**Why the product lifetime isn't at the upper dashed line**

You read the product's lifetime where the salmon line meets the upper dashed level, at about 0.03 s, because that level is marked $10^{-5}$. But the vertical axis gives $F$, the share failed by time $t$, for a *test capacitor*. Your product has a gate area of 400 000 µm², against 190 µm² for the capacitor, so you need the lower level.

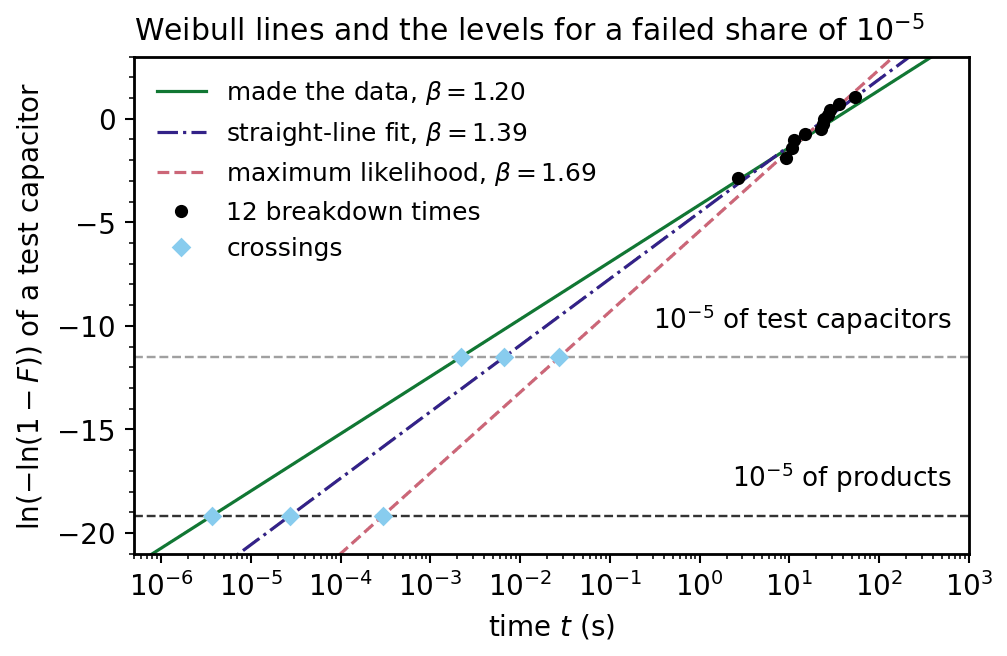

Think of the product as about 2100 capacitor-sized patches, with defects scattered at random. It survives only if every patch does. For $10^{-5}$ of products to fail, only about $5\times10^{-9}$ of single patches may fail. On this axis that is a drop of $\ln 2100 \approx 7.7$, which is the distance between the two dashed levels.

It's tempting to keep your 0.03 s and divide it by 2100. That fails too, because the area ratio multiplies $-\ln(1-F)$, not time. To get the cost in time, follow a line from its upper diamond to its lower one:

- **Salmon:** about two decades, to $3\times10^{-4}$ s.
- **Green:** nearly three decades, to $4\times10^{-6}$ s.

The time factor is $2100^{1/\beta}$, where $\beta$ is the Weibull slope. The area correction therefore carries the error of your fit: the salmon and green diamonds are about a factor of 13 apart on the upper level and about 80 on the lower.

Here we know which line is right, since the 12 times are simulated draws from the green one. Yet among the points the three lines nearly coincide. The points span about 4 units of height, and the lower level lies another 16 below the lowest of them. With 12 samples, $\beta$ is uncertain by roughly 23 %.

So don't quote $3\times10^{-4}$ s as the lifetime without a range for $\beta$. Nor does this plot show that maximum likelihood is the worse method: it's one sample, and another draw could rank the two fits differently. Breaking down larger capacitors as well would help, since the shift in time between two known areas gives $\beta$ separately.

Run time: the run behind this needed under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
